A wide strip is built from three flat conducting layers in contact, a model stack in dimensionless units. Current is driven along $+x$, the magnetic field $B$ points along $+z$, and no net current leaves sideways. Follow layer 1, the only one with electron-like carriers: its resistivity is $\rho_1=1$ and its Hall coefficient $R_1=-1$, both independent of field. Layers 2 and 3 have positive Hall coefficients. The map shows $R_s=E_y/(K_xB)$, where $E_y$ is the transverse electric field shared by all layers and $K_x$ the total current per unit width.

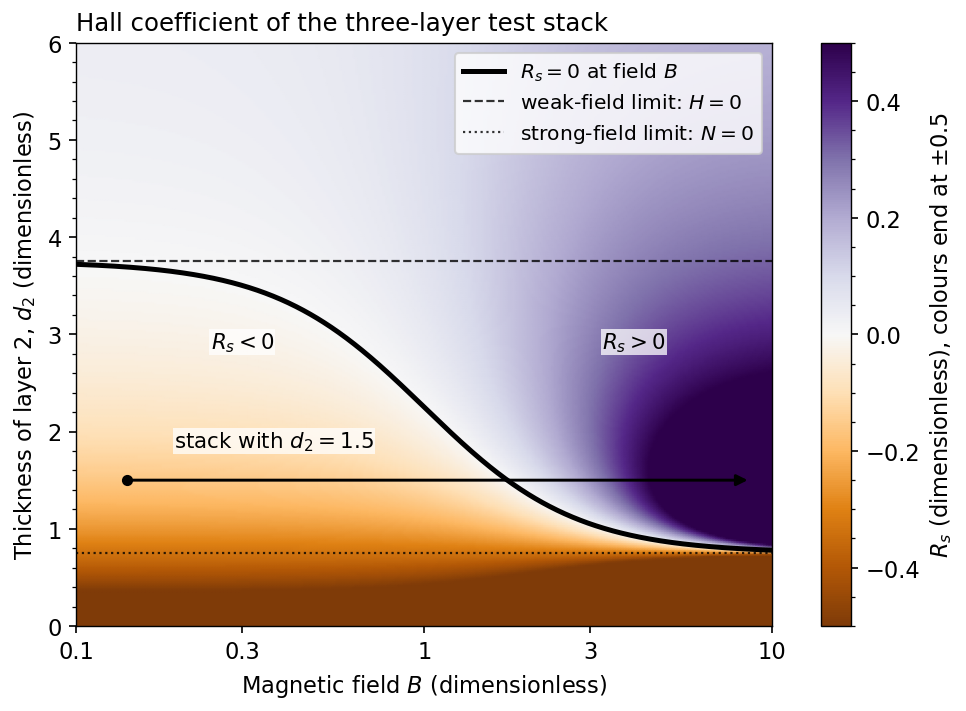

The field is raised along the arrow. At the moment the stack's Hall voltage vanishes, which way does the current in layer 1 flow, far from the strip's edges?

**A.** Straight along $+x$  
**B.** About 30° from $+x$, towards $+y$  
**C.** About 60° from $+x$, towards $+y$  
**D.** About 60° from $+x$, towards $-y$

**Answer: C.** The Hall voltage vanishes where the arrow meets the solid black curve. There $E_y=0$, so nothing opposes the magnetic deflection in layer 1. Its transverse law, $E_y=\rho_1J_y+R_1BJ_x$, reduces to

$$\frac{J_y}{J_x}=-\frac{R_1B}{\rho_1}=B .$$

The field read below the crossing is therefore the tangent of the angle, on the $+y$ side.

**Why the others fail**

- **A** requires $J_y=0$ within layer 1. That layer would then need a Hall field $R_1BJ_x$, but at the crossing the shared field is zero. Only the sum of the layers' transverse currents has to vanish.
- **B** would need a crossing near $B=\tan 30^\circ\approx0.6$. At that field the arrow is still in the orange region, where $R_s<0$.
- **D** has the right size but the sign of positive carriers. Layers 2 and 3 do tilt towards $-y$, and their sideways current cancels that of layer 1. The loop closes between the layers near the strip's edges.